Dear colleague,

The first calculation in this letter is **wrong**. It assumes that a no-pair energy contains only even powers of the fine-structure constant $\alpha$, and it ends with the wrong sign for the correction that you must add to a no-pair energy of H⁻.

I use Hartree atomic units, with $c=1/\alpha$, and a fixed point nucleus of charge $Z=1$. The electrons interact through the instantaneous potential of the Coulomb gauge; transverse photons, self-energy and vacuum polarization are not part of the energies discussed here. With the Dirac matrices $\boldsymbol\alpha_i$ and $\beta_i$,

$$h_i=c\,\boldsymbol\alpha_i\cdot\mathbf p_i+\beta_ic^2-\frac{Z}{r_i},\qquad H_{\rm np}=\Lambda\left(h_1+h_2+\frac1{r_{12}}-2c^2\right)\Lambda ,$$

where $\Lambda$ projects both electrons onto the positive-energy states of $h_i$. Let $E_{\rm np}$ be the ground-state eigenvalue in this subspace, and $E_{\rm C}$ the energy with virtual electron–positron pairs included. I write $D=\langle\delta^3(\mathbf r_{12})\rangle$ for the contact density of the normalized nonrelativistic singlet ground state. We want $E_{\rm C}-E_{\rm np}$ through order $\alpha^3$.

## The wrong attempt

**Step 1.** Since $\beta_i$ anticommutes with $\boldsymbol\alpha_i$, the unitary operator $\beta_1\beta_2$ turns $H_{\rm np}(c)$ into $H_{\rm np}(-c)$, projectors included. Hence $E_{\rm np}(\alpha)=E_{\rm np}(-\alpha)$.

**Step 2.** An even function expands in even powers, so

$$E_{\rm np}=E_0+\alpha^2E_2+\alpha^4E_4+\dots\qquad\text{(wrong)}$$

**Step 3.** The exchange of two Coulomb photons, with all intermediate states included, contributes $-\tfrac43\alpha^3D$, as derived below. Step 2 leaves no room for it in $E_{\rm np}$, so all of it must come from pairs:

$$E_{\rm C}=E_{\rm np}-\tfrac43\,\alpha^3D.\qquad\text{(wrong)}$$

## The symptom

Step 2 requires a finite $E_4$. To test this, take the second-order process in which the electrons scatter each other into momenta $\pm\mathbf k$ and back, with $k$ above a value $K$ that is large compared with the momenta of the bound state. On this scale the initial and final electrons are at rest, the intermediate electrons are free, and the wave function enters through $D$.

For $\alpha>0$ put $\mathbf x=\alpha\mathbf k$ and $\varepsilon=\sqrt{1+x^2}$. The free projectors are $\tfrac12[1\pm(\boldsymbol\alpha\cdot\mathbf x+\beta)/\varepsilon]$. Between spinors at rest they reduce to the spin-independent weights

$$w_\pm=\frac{\varepsilon\pm1}{2\varepsilon}.$$

Each Coulomb exchange supplies $4\pi/k^2$, and the excitation energy is $2c^2(\varepsilon-1)$. The no-pair contribution is therefore

$$\Delta E_{++}(K)=-D\int_{k>K}\frac{d^3k}{(2\pi)^3}\left(\frac{4\pi}{k^2}\right)^2\frac{w_+^2}{2c^2(\varepsilon-1)}=-\alpha^3D\int_{\alpha K}^\infty f_+\,dx, \tag{1}$$

where I have used $x^2=(\varepsilon-1)(\varepsilon+1)$ and defined

$$f_\pm(x)=\frac{(\varepsilon\pm1)^3}{\varepsilon^2x^4}.$$

For small $x$, $f_+=8/x^4-2/x^2+2+O(x^2)$. Expanding in $\alpha$ under the integral turns (1) into

$$-D\int_K^\infty dk\left(\frac8{k^4}-\frac{2\alpha^2}{k^2}+2\alpha^4+\dots\right).$$

The powers are even, but **the coefficient of $\alpha^4$ diverges**: with an upper cutoff $k_{\max}$ it grows as $-2Dk_{\max}$. The series for $f_+$ converges for $x<1$, that is, for $k<c$. With $k_{\max}$ of order $1/\alpha$, the supposed $\alpha^4$ term is of order $\alpha^3$.

## The faulty line

Step 1 is correct, and the fault lies in Step 2. An even function need not be analytic at the origin: $|\alpha|^3$ is even too. The expansion parameter in (1) is $\alpha k$, and for any nonzero $\alpha$ the integral reaches momenta at which this parameter exceeds one. We must integrate first and expand afterwards.

## The mended derivation

Take $\alpha\to0$ at fixed $Z$ and choose $1\ll K\ll c$. Below $K$, the expansion in $(k/c)^2$ is allowed and gives even powers of $\alpha$. Because $\Lambda$ is built in the nuclear field, the one-electron problem keeps its Dirac energies, which are series in $(Z\alpha)^2$. At momenta of order $c$, the distances are of order $1/c$ and the Coulomb energy is of order $c$, against a kinetic energy of order $c^2$. Each further interaction at such momenta thus costs a factor $\alpha$, and the $\alpha^3$ term of $E_{\rm np}$ is the one contained in (1).

**The no-pair term.** Differentiation confirms that $f_\pm$ have the antiderivatives

$$F_\pm(x)=\frac{\varepsilon\,(5x^2-4)}{3x^3}\pm\left(\arctan x+\frac1x-\frac4{3x^3}\right).$$

At infinity, $F_\pm\to\tfrac53\pm\tfrac\pi2$. For small $x$, $F_-\to0$ and $F_+=-8/(3x^3)+2/x+2x+O(x^3)$. Equation (1) becomes

$$\Delta E_{++}(K)=-D\left[\frac8{3K^3}-\frac{2\alpha^2}{K}+\left(\frac\pi2+\frac53\right)\alpha^3-2\alpha^4K+\dots\right].$$

The dividing momentum $K$ is arbitrary, so the terms that depend on it cancel against the region below $K$. The cubic term is independent of $K$ and survives. For either sign of $\alpha$, in agreement with Step 1,

$$E_{\rm np}=E_0+\alpha^2E_2-\left(\frac\pi2+\frac53\right)|\alpha|^3D+o(|\alpha|^3). \tag{2}$$

If you compute $E_{\rm np}$ at several values of $\alpha$, the quotient $(E_{\rm np}-E_0-\alpha^2E_2)/\alpha^4$ will therefore diverge as $-1/|\alpha|$ instead of settling at a constant $E_4$.

**The pair terms.** In the Bethe–Salpeter equation, the intermediate electrons propagate with both signs of the energy. Let $\omega$ be the transferred energy in units of $c^2$. Between spinors at rest, the Feynman propagator is, in units of $1/c^2$,

$$g(\omega)=\frac{w_+}{1+\omega-\varepsilon+i0}+\frac{w_-}{1+\omega+\varepsilon-i0}.$$

The Coulomb interaction does not depend on $\omega$, so the reduction to equal times is an integral over the two propagators. Their arguments are $\omega$ and $-\omega$ in the ladder graph, and both are $\omega$ in the crossed graph. The residue theorem gives

$$\frac{i}{2\pi}\int g(\omega)g(-\omega)\,d\omega=-\frac{w_+^2}{2(\varepsilon-1)}-\frac{w_-^2}{2(\varepsilon+1)},$$

$$\frac{i}{2\pi}\int g(\omega)^2\,d\omega=\frac{w_+w_-}{\varepsilon}.$$

Each term is to be multiplied by $8\alpha^3D/x^2$ and integrated over $x$. The first ladder term then reproduces (1). The second ladder term has two virtual pairs, and the crossed term has one. Both of these integrals converge at $x=0$, so at order $\alpha^3$ their lower limit is zero:

$$\Delta E_{--}=-\alpha^3D\int_0^\infty f_-\,dx=\left(\frac\pi2-\frac53\right)\alpha^3D,$$

$$\Delta E_\times=\alpha^3D\int_0^\infty\frac{2\,dx}{\varepsilon^3}=2\alpha^3D.$$

Their sum is the correction we wanted:

$$\boxed{E_{\rm C}=E_{\rm np}+\left(\frac\pi2+\frac13\right)\alpha^3D+o(\alpha^3).} \tag{3}$$

Together, (2) and (3) give the full double-Coulomb term,

$$\left[-\left(\frac\pi2+\frac53\right)+\left(\frac\pi2+\frac13\right)\right]\alpha^3D=-\frac43\,\alpha^3D.$$

The total quoted in Step 3 was thus correct, but adding it to $E_{\rm np}$ counts the no-pair part twice.

The plot below shows how the coefficients of $\alpha^3D$ build up when the integrals run from zero to $x_{\max}=k_{\max}/c$, after removing from $f_+$ the terms $8/x^4-2/x^2$, which belong to the even powers of $\alpha$. The no-pair term falls to $-(\pi/2+5/3)$ and the pair terms rise to $\pi/2+1/3$, so that their sum tends to $-\tfrac43$, opposite in sign to the pair correction. Both parts accumulate mainly around $x_{\max}=1$, at momenta of order $c$, where the expansion in $\alpha k$ fails.

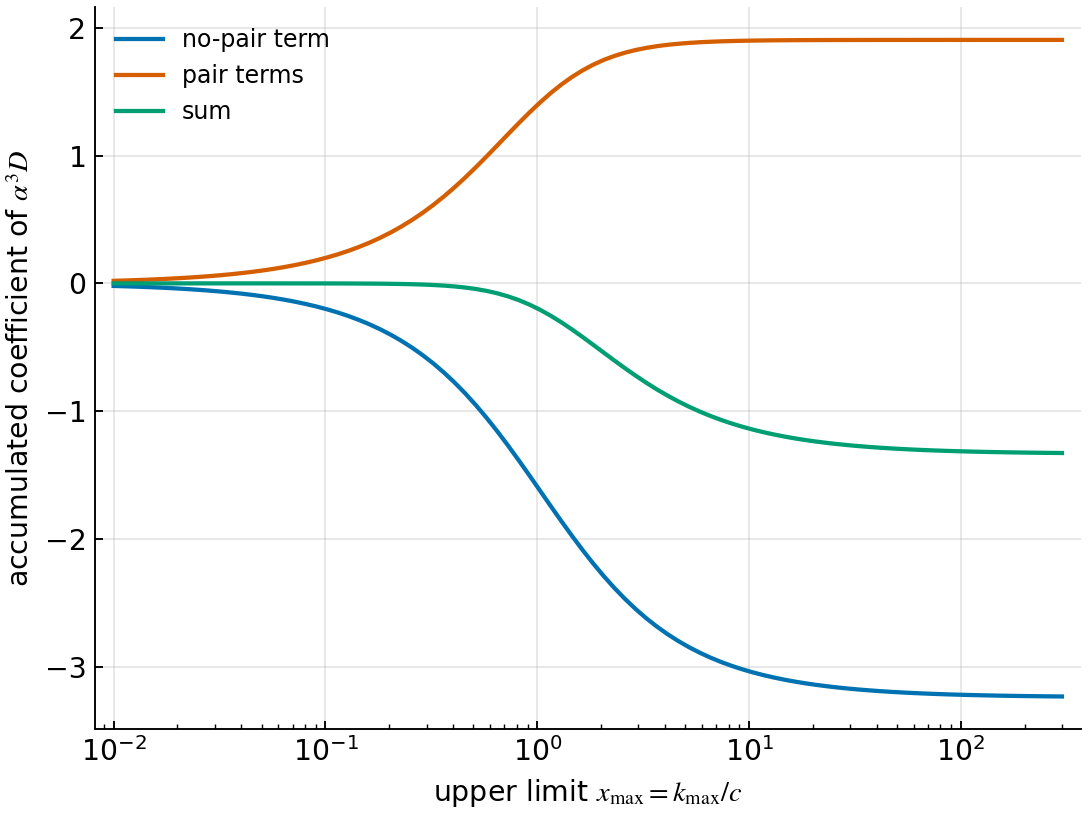

## The size of the error in H⁻

To obtain $D$, I model the nonrelativistic ground state by the Rayleigh–Ritz solution in the basis

$$e^{-\zeta(r_1+r_2)}\,(r_1+r_2)^l\,(r_1-r_2)^{2m}\,r_{12}^{\,n},\qquad l,m,n=0,1,2,$$

with an assumed exponent $\zeta$ = 0.7. Its energy is -0.5277 hartree, below the hydrogen threshold of $-\tfrac12$, so the model state is bound. By the Hellmann–Feynman theorem, $D$ is the derivative of the Ritz energy at $\lambda=0$ when $\lambda\,\delta^3(\mathbf r_{12})$ is added to the Hamiltonian. This gives $D$ = 0.0029 in atomic units. Divided by Planck's constant, $\alpha^3D$ is 7.3 MHz. These values and the frequencies below belong to this model wave function.

| Quantity | Coefficient of $\alpha^3D$ | Shift (MHz) |
|---|---|---|
| Already contained in $E_{\rm np}$ | $-(\pi/2+5/3)$ | -23.8 |
| Two-pair ladder term | $\pi/2-5/3$ | -0.7 |
| Crossed term | $2$ | 14.7 |
| Correct addition to $E_{\rm np}$ | $\pi/2+1/3$ | 14.0 |
| Wrong addition to $E_{\rm np}$ | $-4/3$ | -9.8 |
| Error, wrong minus correct | $-(\pi/2+5/3)$ | -23.8 |

The wrong attempt lowers the no-pair energy, whereas the pairs raise it. The error is $3\pi/8+5/4$ = 2.43 times the full double-Coulomb term, whatever the value of $D$. The neutral hydrogen atom has no electron–electron term to cancel it. The detachment energy $E(\mathrm H)-E(\mathrm H^-)$ that you would take from the wrong attempt is therefore too high by 24 MHz, or 7.9 × 10⁻⁴ cm⁻¹.